# Zero modes and total spin of a bipartite flake

## Premises and conventions

A finite set of $N=N_A+N_B$ sites is divided into sublattices $A$ and $B$. The hopping amplitudes are real, $h_{ij}=h_{ji}$, and differ from zero only between an $A$ site and a $B$ site. A pair with $h_{ij}\neq0$ is called a bond. All site energies are zero. With $A$ sites listed first, the one-electron Hamiltonian is

$$h=\begin{pmatrix}0&T\\T^{\mathsf T}&0\end{pmatrix},$$

where $T$ has $N_A$ rows and $N_B$ columns. Zero modes are counted per spin direction. A matching is a set of bonds that share no site, and $\nu$ is the largest number of bonds in a matching.

For the statement on spin there are three further premises: the bonds connect all sites, the repulsion $U>0$ is the same on every site, and the number of electrons is $N$ (half filling). The Hamiltonian is then

$$H=\sum_{ij\sigma}h_{ij}c^\dagger_{i\sigma}c_{j\sigma}+U\sum_i n_{i\uparrow}n_{i\downarrow}.$$

Spins are given in units of $\hbar$.

## Statements

1. The spectrum of $h$ is symmetric about zero.
2. The number of zero modes is $n_0=N-2\,\mathrm{rank}\,T$. It obeys
$$n_0\ \ge\ N-2\nu\ \ge\ |N_A-N_B| ,$$
and at least $|N_A-N_B|$ independent zero modes live on the majority sublattice.
3. The ground states of $H$ form a single multiplet with total spin
$$S=\tfrac12|N_A-N_B| .$$

The spin follows from the imbalance, not from $n_0$. A flake with $N_A=N_B$ and $\nu<N/2$ has zero modes and yet a singlet ground state.

## Proof of statements 1 and 2

Let $\Gamma$ multiply amplitudes on $A$ by $+1$ and those on $B$ by $-1$. Since $h$ connects only opposite sublattices, $\Gamma h\Gamma=-h$. If $h\psi=E\psi$, then $h\Gamma\psi=-E\Gamma\psi$. The invertible map $\Gamma$ therefore carries the eigenspace of $E$ onto that of $-E$, which proves statement 1.

For $\psi=(\psi_A,\psi_B)$, the condition $h\psi=0$ separates into $T\psi_B=0$ and $T^{\mathsf T}\psi_A=0$. Let $r=\mathrm{rank}\,T$. The solutions on $B$ have dimension $N_B-r$ and those on $A$ have dimension $N_A-r$. Their sum is $n_0=N-2r$. Because $r\le\min(N_A,N_B)$, the majority sublattice carries at least $|N_A-N_B|$ of them.

A matrix of rank $r$ has an $r\times r$ minor that is not zero. At least one product in the expansion of this determinant is not zero. Its factors are bonds in different rows and different columns, hence a matching of $r$ bonds. Thus $r\le\nu$. A matching uses one site of each sublattice per bond, so $\nu\le\min(N_A,N_B)$. These two inequalities give the chain in statement 2.

## Proof of statement 3

### Step 1: mapping to an attraction

Let $\varepsilon_i=+1$ on $A$ and $-1$ on $B$, and define $d_i=\varepsilon_i c^\dagger_{i\downarrow}$. On a bond $\varepsilon_i\varepsilon_j=-1$, so

$$c^\dagger_{i\downarrow}c_{j\downarrow}=-d_id_j^\dagger=d_j^\dagger d_i .$$

With $h_{ij}=h_{ji}$ the hopping keeps its form. The density becomes $n_{i\downarrow}=1-d_i^\dagger d_i$.

Take the sector with $n$ up electrons. It has $N-n$ down electrons, hence $N-(N-n)=n$ particles of type $d$, and $S_z=n-N/2$. In this sector

$$H=\sum_{ij}h_{ij}\left(c^\dagger_{i\uparrow}c_{j\uparrow}+d_i^\dagger d_j\right)+Un-U\sum_i n_{i\uparrow}d_i^\dagger d_i .$$

Both species now have the same number, the same hopping and a mutual attraction.

### Step 2: states as matrices

Let $|\alpha\rangle$ run over the ways to place $n$ particles on the sites, with creation operators in a fixed site order. A state is written $\sum_{\alpha\beta}W_{\alpha\beta}|\alpha\rangle_\uparrow|\beta\rangle_d$, and the scalar product is $\mathrm{tr}\,W_1^\dagger W_2$. Let $K$ be the real symmetric matrix of the hopping of one species and $L_i$ the diagonal matrix of the occupation of site $i$. The eigenvalue equation is

$$KW+WK-U\sum_iL_iWL_i=eW,\qquad e=E-Un. \tag{1}$$

The adjoint of (1) shows that $W^\dagger$ is a solution whenever $W$ is. The lowest eigenspace is therefore spanned by the Hermitian matrices $W+W^\dagger$ and $\mathrm i(W-W^\dagger)$.

### Step 3: a positive ground state

Let $W$ be a Hermitian ground state with $\mathrm{tr}\,W^2=1$, eigenvalues $w_k$ and eigenvectors $|k\rangle$. Its energy is

$$e=2\,\mathrm{tr}\,KW^2-U\sum_i\sum_{kl}w_kw_l\,|\langle k|L_i|l\rangle|^2 .$$

Replacing $W$ by $R=|W|=\sqrt{W^2}$ leaves the norm and the first term unchanged. It replaces $w_kw_l$ by $|w_k||w_l|$, which cannot raise the energy since $U>0$. So $R$ is also a ground state and obeys (1).

Suppose $Rv=0$. The expectation value of (1), with $W=R$, in $v$ gives $\sum_i\langle v|L_iRL_i|v\rangle=0$. Every term is non-negative, so $RL_iv=0$ for each $i$. Applying (1) to $v$ then leaves $RKv=0$. The kernel of $R$ is thus invariant under all $L_i$ and under $K$.

Products of factors $L_i$ and $1-L_i$ project on single configurations. If the kernel is not zero, it therefore contains some $|\alpha\rangle$. The vector $K|\alpha\rangle$ has a component $\pm h_{ij}\ne0$ on each configuration reached by one hop along a bond, so these configurations lie in the kernel too.

Hops connect all configurations. To empty an occupied site $x$ and fill an empty site $y$, take a path of bonds from $x$ to $y$. Move the last particle on the path to $y$, the one before it to the place just vacated, and so on until the particle from $x$ has moved. All other occupations are restored. Repeating this turns any configuration into any other. The kernel would then be the whole space and $R=0$, which contradicts the norm. Hence $R$ is positive definite.

### Step 4: uniqueness in each sector

If a Hermitian ground state $W$ had eigenvalues of both signs, $R-W$ would be a non-zero ground state, positive semidefinite and with a non-zero kernel. Step 3 applied to $R-W=|R-W|$ excludes this. So every Hermitian ground state is positive definite or negative definite.

If the eigenspace had dimension two or more, it would contain two non-zero Hermitian matrices with $\mathrm{tr}\,W_1W_2=0$. After a choice of signs both are positive definite, and

$$\mathrm{tr}\,W_1W_2=\mathrm{tr}\,W_1^{1/2}W_2W_1^{1/2}>0,$$

a contradiction. Each sector of fixed $S_z$ has one ground state, and its $W$ can be chosen positive definite.

### Step 5: a reference state of known spin

Name the sublattices so that $N_A\ge N_B$. Assign to each $b\in B$ its own partner $a(b)\in A$; the partners need not share a bond. A set $A'$ of $N_A-N_B$ sites remains. Let $|F\rangle$ be the state with one down electron on every site. It is the vacuum of both $c_{i\uparrow}$ and $d_i$. For $m=0,\dots,N_A-N_B$ define

$$|\Phi_m\rangle=\prod_{b\in B}\left(S^+_{a(b)}-S^+_b\right)\Big(\sum_{a\in A'}S_a^+\Big)^m|F\rangle .$$

Each pair $a(b),b$ forms a singlet. The remaining spins are in a symmetric state of spin $\tfrac12(N_A-N_B)$. So $|\Phi_m\rangle$ has total spin $S_0=\tfrac12(N_A-N_B)$ and $S_z=m-S_0$.

Since $c_{i\downarrow}=\varepsilon_id_i^\dagger$,

$$S_i^+=c^\dagger_{i\uparrow}c_{i\downarrow}=\varepsilon_i\,p_i,\qquad p_i=c^\dagger_{i\uparrow}d_i^\dagger .$$

The minus sign of each singlet is cancelled by $\varepsilon_b=-1$:

$$|\Phi_m\rangle=\prod_{b\in B}\left(p_{a(b)}+p_b\right)\Big(\sum_{a\in A'}p_a\Big)^m|F\rangle .$$

The $p_i$ commute and $p_i^2=0$. Moving all $c^\dagger$ to the left of all $d^\dagger$ in a product of $n$ factors $p_i$ gives the sign $(-1)^{n(n-1)/2}$, the same for every configuration. The matrix of $|\Phi_m\rangle$ is therefore, up to this common sign, diagonal with non-negative entries that are not all zero.

### Step 6: the total spin

A positive definite $W$ has $W_{\alpha\alpha}>0$ for every $\alpha$. The ground state of each sector with $|S_z|\le S_0$ thus has a non-zero overlap with the state $|\Phi_m\rangle$ of that sector. Because $H$ commutes with the total spin and this ground state is unique in its sector, it has a definite total spin. The overlap fixes that spin to be $S_0$.

Every multiplet has a member with $S_z=0$ if $N$ is even, or $S_z=\tfrac12$ if $N$ is odd. This sector therefore contains a state of the lowest energy at half filling. Its ground state is unique and has spin $S_0$, so the ground states of $H$ form one multiplet with $S=S_0$. This proves statement 3.

## Illustration: a bow-tie flake with equal sublattices

Consider a model graphene flake of eleven hexagons in rows of 3, 2, 1, 2 and 3. Its sites are $(k,x)$ with $k=1,\dots,6$. The integer $x$ runs from 0 to 6 for $k=1,2,5,6$ and from 1 to 5 for $k=3,4$. Bonds join neighbouring $x$ within a row, and join $(k,x)$ to $(k+1,x)$ when $k+x$ is odd. Sites with $k+x$ odd form $A$, the others $B$. Every bond has $h_{ij}=-t$, with an assumed $t=$ 2.7 eV.

**Counting.** The upper half, $k\le3$, has 9 sites of $A$ and 10 of $B$. The rotation $(k,x)\to(7-k,6-x)$ exchanges the halves and the sublattices. Hence $N_A=N_B=$ 19 and $N=$ 38. The imbalance alone requires no zero mode.

A $B$ site has its bond between rows directed to row $k-1$. The 10 upper $B$ sites therefore have neighbours only among the 9 upper $A$ sites, and at least one of them stays unmatched. Thus $\nu\le$ 18, and statement 2 gives $n_0\ge2$.

**The number is two.** List the upper sites before the lower ones, with the lower sites ordered as images of the upper ones under the rotation. Then

$$T=-t\begin{pmatrix}P&Q\\0&P^{\mathsf T}\end{pmatrix},$$

where $P$ (9 rows, 10 columns) contains the bonds of the upper half and $Q$ the two bonds between the halves.

To solve $P\phi=0$, require that the amplitudes around each upper $A$ site add to zero.

- Sites $(3,2)$ and $(3,4)$ give row 3 the amplitudes $s,-s,s$.
- Let the outer amplitudes of row 1 be $p$ and $q$. Sites $(1,0)$, $(1,6)$, $(2,1)$ and $(2,5)$ give row 2 the amplitudes $-p,\ p-s,\ q-s,\ -q$.
- Site $(2,3)$ gives $p+q=3s$.
- Sites $(1,2)$ and $(1,4)$ give the middle amplitude of row 1 as $s-2p$ and as $s-2q$, so $p=q=\tfrac32s$.

One free constant remains. With $s=2$ the mode on the upper $B$ sites is

| Row | Amplitudes on $B$, from left to right |
|---|---|
| 1 | $3,\ -4,\ 3$ |
| 2 | $-3,\ 1,\ 1,\ -3$ |
| 3 | $2,\ -2,\ 2$ |

So $P$ has rank 9 and $P^{\mathsf T}$ has no kernel. In $T\psi_B=0$ the lower part of $\psi_B$ must vanish, and the upper part is a multiple of $\phi$. The kernel of $T$ has dimension 1. Since $T$ is square, that of $T^{\mathsf T}$ also has dimension 1, and $n_0=2$. Moreover $\mathrm{rank}\,T=$ 18 $\le\nu$, so the bound on $\nu$ is attained. The second mode is the rotated image of the first and lives on the lower $A$ sites.

**Numbers.** The squared amplitudes of the table add to 66. The middle $B$ site of row 1 carries the largest share, a fraction 0.242 of the mode. Diagonalising $h$ gives two levels at zero. The nearest other levels lie at $\pm$0.386 $t$, or $\pm$1.04 eV for the assumed hopping.

Do the zero modes depend on how strongly the two halves are coupled? The figure shows the levels of $h$ around zero when the two bonds in $Q$ have the amplitude $-t'$ and all other bonds keep $-t$. The two zero modes stay at zero for every $t'$ shown, and the nearest other levels remain separate from them and symmetric about zero.

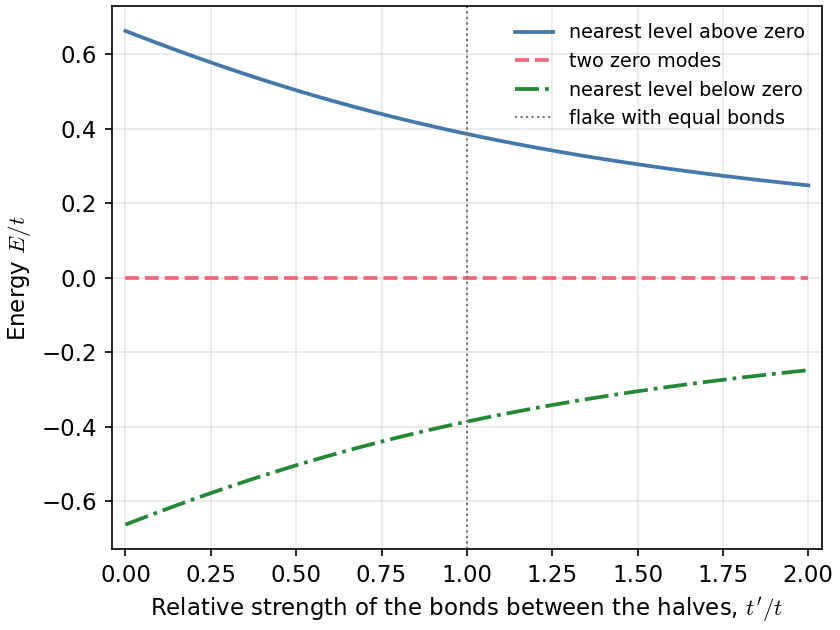

**Spin.** The flake is connected and $N_A=N_B$. For every $U>0$ at half filling, statement 3 gives $S=0$ and a unique ground state, although two parallel electrons in the two zero modes would have spin 1. If the two bonds in $Q$ are cut and each half is kept at half filling, each half has imbalance 1 and spin $\tfrac12$. The two spins then form a singlet and a triplet of equal energy. With the bonds in $Q$ present, the ground state is the singlet required by $N_A=N_B$.